# Statistical dephasing in a dilute dipolar spin bath

## Model and conventions

- Centre: NV$^-$, taken as a spin $S=1$ with gyromagnetic ratio $\gamma_1$. The coherence is between $m=0$ and $m=1$.
- Neighbours: P1 centres, each taken as a bare spin $I=1/2$ with gyromagnetic ratio $\gamma_2$. Their number density is $n$.
- Field along the axis $z$ of the NV$^-$ centre. $\theta$ is the angle between $z$ and the vector $\mathbf r$ to a neighbour.
- Point dipoles. Every term of the dipolar coupling that changes $m$ of either spin is dropped.
- Static bath: no neighbour flips during the time $t\ge 0$. Each is up or down with probability 1/2, independently of the others.
- Positions: independent and uniform in space (a Poisson process).

The coupling that remains is

$$H=\hbar A\,S_zI_z,\qquad A=\frac{D\,(1-3\cos^2\theta)}{r^3},\qquad D=\frac{\mu_0}{4\pi}\hbar\gamma_1\gamma_2 .$$

$S_z$ differs by 1 between the two levels. Neighbour $k$ therefore shifts the angular transition frequency by $s_k=\pm A_k/2$, and the total shift is $\omega=\sum_k s_k$.

The signal is $L(t)=\langle\cos\omega t\rangle$ in the frame rotating at the unshifted frequency, with $L(0)=1$. The sine average vanishes because $\omega$ and $-\omega$ are equally likely. Two averages are distinguished:

- **Single centre:** positions fixed, average over the neighbours' spin states.
- **Ensemble:** average over spin states and positions.

In both cases $T_2^*$ is the time at which the stated law has fallen to $1/e$.

**Result.** For the ensemble,

$$L(t)=e^{-t/T_2^*},\qquad \frac1{T_2^*}=\frac{4\pi^2}{9\sqrt3}\,\frac{\mu_0}{4\pi}\hbar\gamma_1\gamma_2\,n .$$

For a single centre with many couplings, none of which carries a finite share of $\sum_kA_k^2$,

$$L(t)=e^{-(t/T_2^*)^2},\qquad \frac1{T_2^{*2}}=\frac18\sum_kA_k^2 .$$

The signal $L$ is plotted below for both laws against $t/T_2^*$, each with its own $T_2^*$. The exponential is steepest at $t=0$, whereas the Gaussian starts with zero slope and stays above it until the two cross at $t=T_2^*$, where both equal $1/e$. At later times the Gaussian is the lower curve.

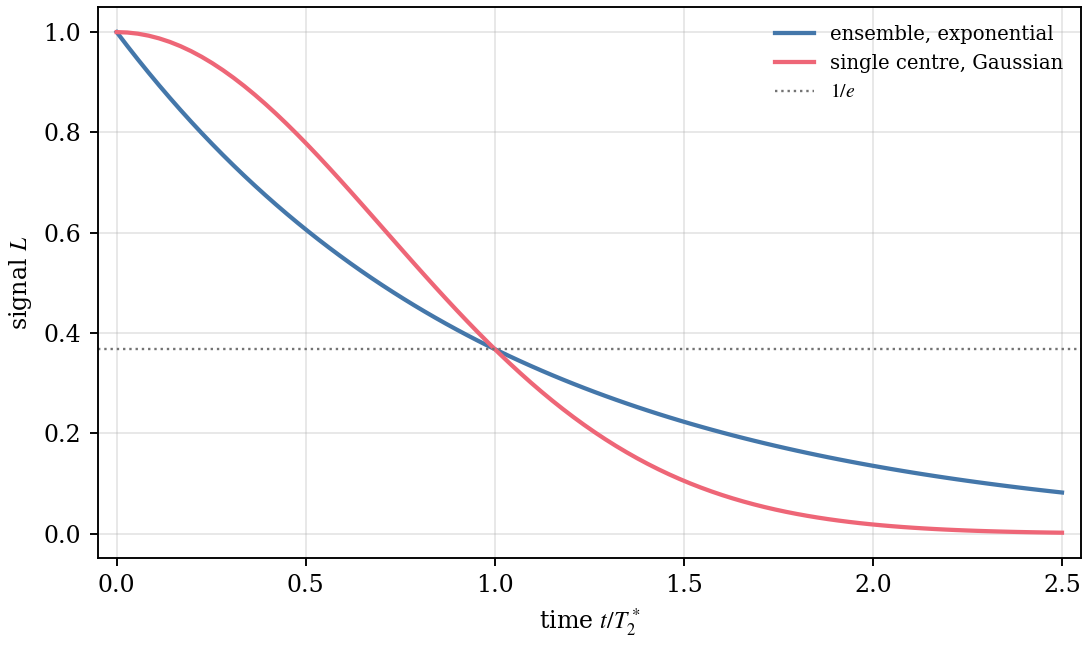

## Route 1: averaging the signal in time

### Ensemble

**Spin average.** For fixed positions the neighbours are independent, and each contributes the mean of $e^{\pm iA_kt/2}$:

$$L_{\text{single}}(t)=\prod_k\cos\frac{A_kt}{2}.$$

**Position average.** Put $N=nV$ neighbours in a sphere of volume $V$ around the centre. Their positions are independent, so the average of the product is the product of the averages:

$$L(t)=\left(1-\frac{J_V}{V}\right)^{nV},\qquad J_V=\int_V\left(1-\cos\frac{At}{2}\right)d^3r .$$

At large $r$ the integrand falls as $r^{-6}$, so $J_V$ has a finite limit $J$. For $V\to\infty$

$$L(t)=e^{-nJ(t)} .$$

**Radial integral.** Write $u=\cos\theta$ and $q=|1-3u^2|$. Substitute $x=Dqt/(2r^3)$. Then $r^2dr$ becomes $\frac13\,\frac{Dqt}{2}\,\frac{dx}{x^2}$ once the limits are put in ascending order, and

$$\int_0^\infty\left(1-\cos\frac{Dqt}{2r^3}\right)r^2dr=\frac{Dqt}{6}\int_0^\infty\frac{1-\cos x}{x^2}\,dx .$$

Integrate by parts. The boundary term $-(1-\cos x)/x$ vanishes at both ends, which leaves

$$\int_0^\infty\frac{\sin x}{x}\,dx=\frac\pi2 .$$

The radial integral is $\pi Dqt/12$.

**Angular integral.** The sign of $1-3u^2$ changes at $u=1/\sqrt3$. Each of the two pieces on $0\le u\le1$ gives $2/(3\sqrt3)$, so

$$\int_{-1}^{1}|1-3u^2|\,du=\frac{8}{3\sqrt3}.$$

**Assembly.** With the factor $2\pi$ from the azimuth,

$$J=2\pi\cdot\frac{8}{3\sqrt3}\cdot\frac{\pi Dt}{12}=\frac{4\pi^2}{9\sqrt3}\,Dt .$$

$J$ is linear in $t$, so the decay is exponential with the stated rate.

**Line.** With $\Gamma=1/T_2^*$,

$$p(\omega)=\frac1\pi\int_0^\infty e^{-\Gamma t}\cos\omega t\,dt=\frac{\Gamma}{\pi(\omega^2+\Gamma^2)} .$$

This is a Lorentzian of full width $2\Gamma$ at half maximum in angular frequency, or $1/(\pi T_2^*)$ in frequency.

### Single centre

Positions are now fixed. Set $x_k=A_kt/2$ and take times with all $|x_k|\le1$. The logarithm of the product is a sum of

$$\ln\cos x=-\frac{x^2}{2}-\frac{x^4}{12}-\dots$$

All terms of the series are negative. The ratio $(-\ln\cos x-x^2/2)/x^4$ therefore grows with $|x|$, and at $|x|=1$ it is below 1/8. Hence

$$-\ln L_{\text{single}}=\frac{t^2}{8}\sum_kA_k^2+\epsilon,\qquad 0\le\epsilon\le\frac18\sum_kx_k^4 .$$

The first term is $(t/T_2^*)^2$, which means $\sum_kx_k^2=2(t/T_2^*)^2$. Pull the largest $x_k^2$ out of the sum of fourth powers:

$$\epsilon\le\frac12\,\frac{A_{\max}^2}{\sum_kA_k^2}\left(\frac{t}{T_2^*}\right)^4 .$$

If the share of the largest coupling tends to zero, $\epsilon$ vanishes at any fixed $t/T_2^*$. The Gaussian law follows.

## Route 2: the distribution of shifts

This route fixes the shape of the line by superposition and scaling, and its width by counting strong neighbours.

### Ensemble

**Counting.** A neighbour has $|s|>w$ if $r^3<Dq/(2w)$. The volume of this region is

$$V(w)=2\pi\int_{-1}^{1}\frac{Dq}{6w}\,du=\frac{K}{w},\qquad K=\frac{8\pi D}{9\sqrt3}.$$

The mean number of neighbours with $|s|$ between $w$ and $w+dw$ is $nK\,dw/w^2$.

**The sum exists.** The neighbours with $|s|>w_0$ have the finite mean number $nK/w_0$. The others have independent signs, zero mean and total variance

$$n\int_0^{w_0}w^2\,\frac{K}{w^2}\,dw=nKw_0 .$$

The sum over ever larger spheres therefore converges to a random variable $\omega_n$.

**Superposition.** Two independent Poisson baths of densities $n_1$ and $n_2$ together form one of density $n_1+n_2$. Their shifts add, so the signals multiply:

$$L_{n_1+n_2}(t)=L_{n_1}(t)\,L_{n_2}(t).$$

**Scaling.** Stretch all positions by $\lambda$. The density and every shift are divided by the same factor $\lambda^3$. Hence $\omega_n$ is distributed as $n$ times a variable that does not depend on $n$, and $L_n(t)=g(nt)$ with one function $g$.

**Shape.** The two statements give $g(x+y)=g(x)g(y)$ for $x,y\ge0$. As the mean of a cosine, $g$ is continuous, real and at most 1, with $g(0)=1$. Therefore $g(x)=e^{-\kappa x}$ with $\kappa\ge0$. The line is a Lorentzian of half width $\Gamma=\kappa n$.

**Tail of the Lorentzian.** For a threshold $W>0$

$$P(|\omega_n|>W)=\frac2\pi\arctan\frac{\kappa n}{W},\qquad \lim_{n\to0}\frac{P}{n}=\frac{2\kappa}{\pi W}.$$

**The same limit by counting.** Choose $0<\delta<1/2$. Call a neighbour strong if $|s|>\delta^3W$, and weak otherwise.

1. The number of strong neighbours is Poisson distributed with mean $nK/(\delta^3W)$. The probability of two or more is of order $n^2$.
2. The weak shifts sum to a variable of variance $nK\delta^3W$. By Chebyshev's inequality this sum exceeds $\delta W$ in size with probability at most $nK\delta/W$.
3. Outside these two events, $|\omega_n|>W$ requires a neighbour with $|s|>(1-\delta)W$, and a neighbour with $|s|>(1+\delta)W$ suffices.

Divide by $n$ and let $n\to0$. The limit points of $P/n$ lie between

$$\frac{K}{(1+\delta)W}-\frac{K\delta}{W}\quad\text{and}\quad\frac{K}{(1-\delta)W}+\frac{K\delta}{W}.$$

Now let $\delta\to0$: the limit is $K/W$.

**Width.** Equating the two limits gives $\kappa=\pi K/2$, so

$$\frac1{T_2^*}=\kappa n=\frac\pi2\cdot\frac{8\pi D}{9\sqrt3}\,n=\frac{4\pi^2}{9\sqrt3}\,Dn .$$

### Single centre

With positions fixed, $\omega$ is a sum of independent variables $\pm A_k/2$ of zero mean. Its variance is

$$\sigma^2=\frac14\sum_kA_k^2 .$$

Let the number of neighbours grow while $A_{\max}/\sigma\to0$. The summands are bounded by $A_{\max}/2$, so Lindeberg's condition holds. By the central limit theorem $\omega/\sigma$ tends to a standard normal variable, and at fixed $\sigma t$

$$L_{\text{single}}(t)\to\int_{-\infty}^{\infty}\frac{e^{-\omega^2/2\sigma^2}}{\sigma\sqrt{2\pi}}\cos\omega t\,d\omega=e^{-\sigma^2t^2/2}.$$

The exponent is $t^2\sum_kA_k^2/8$, as in the result.

## How the two laws fit together

Suppose every centre of the dilute ensemble followed its own Gaussian law. The position average would again have the form $e^{-nJ'}$, with $1-\cos x$ replaced by $1-e^{-x^2/2}$. Integration by parts gives

$$\int_0^\infty\frac{1-e^{-x^2/2}}{x^2}\,dx=\int_0^\infty e^{-x^2/2}\,dx=\sqrt{\frac\pi2}$$

in place of $\pi/2$. The decay would still be exponential, but its rate would be $\sqrt{2/\pi}$, or 0.798, times the correct one.

- The centres of the dilute ensemble therefore do not all satisfy the weak-coupling condition.
- Dilution does not change this. Stretching the bath multiplies all $A_k$ by one factor, so the distribution of $A_{\max}^2/\sum_kA_k^2$ does not depend on $n$.

## Numbers for the model

Assumed parameters: $g=$ 2 for both spins, with $\gamma=g\mu_B/\hbar$, and a host with 1.8 × 10²³ atoms per cm³. Then $D=$ 3.26 × 10⁸ nm³ s⁻¹, and the numerical prefactor $4\pi^2/(9\sqrt3)$ is 2.53. The P1 fraction is counted per host atom.

| P1 (ppm) | $n$ (cm⁻³) | $T_2^*$ (µs) | full width $1/(\pi T_2^*)$ (kHz) |
|---|---|---|---|
| 1 | 1.80 × 10¹⁷ | 6.72 | 47.3 |
| 10 | 1.80 × 10¹⁸ | 0.672 | 473 |
| 100 | 1.80 × 10¹⁹ | 0.0672 | 4730 |

For the Gaussian law take a separate model centre with an assumed 200 neighbours of equal coupling, $A/2\pi=$ 10⁴ s⁻¹ (assumed). Then $T_2^*=$ 3.18 µs. At $t=T_2^*$ the product of cosines has the exponent 1.0017 instead of 1. The bound of Route 1 allows an excess of 0.00250.

## What each route assumes

**Both routes**

- Static, unpolarised and uncorrelated neighbours of spin 1/2.
- Diagonal dipolar coupling with a common axis.
- For the ensemble, independent uniform positions.
- A coherence with $\Delta m=1$. Between $m=-1$ and $m=+1$ each shift doubles, and so does $1/T_2^*$ in both laws.

**Route 1**

- The ensemble average needs a convergent $J(t)$, but no scaling law. It also covers a bath with an excluded core $r<r_0$.
- Since $0\le1-\cos x\le2$, the core lowers the exponent $nJ$ by at most $8\pi nr_0^3/3$. For an assumed $r_0=$ 0.5 nm and 100 ppm this is 0.0188.
- With a core, the decay starts quadratically. For $t\ll r_0^3/D$ all phases are small, and

$$nJ\simeq\frac{nt^2}{8}\int_{r>r_0}A^2\,d^3r=\frac{2\pi nD^2t^2}{15\,r_0^3}.$$

- The single-centre law needs $|A_kt|/2\le1$ for all $k$. In return it comes with an error bound.

**Route 2**

- The ensemble part needs the $r^{-3}$ law at all distances, down to $r=0$. A core introduces a length and breaks the scaling step.
- The angular factor enters through the counting volume $V(w)$ alone. The Lorentzian shape does not depend on it.
- The single-centre part needs a growing number of neighbours with a vanishing largest share. It gives the limit without an error bound.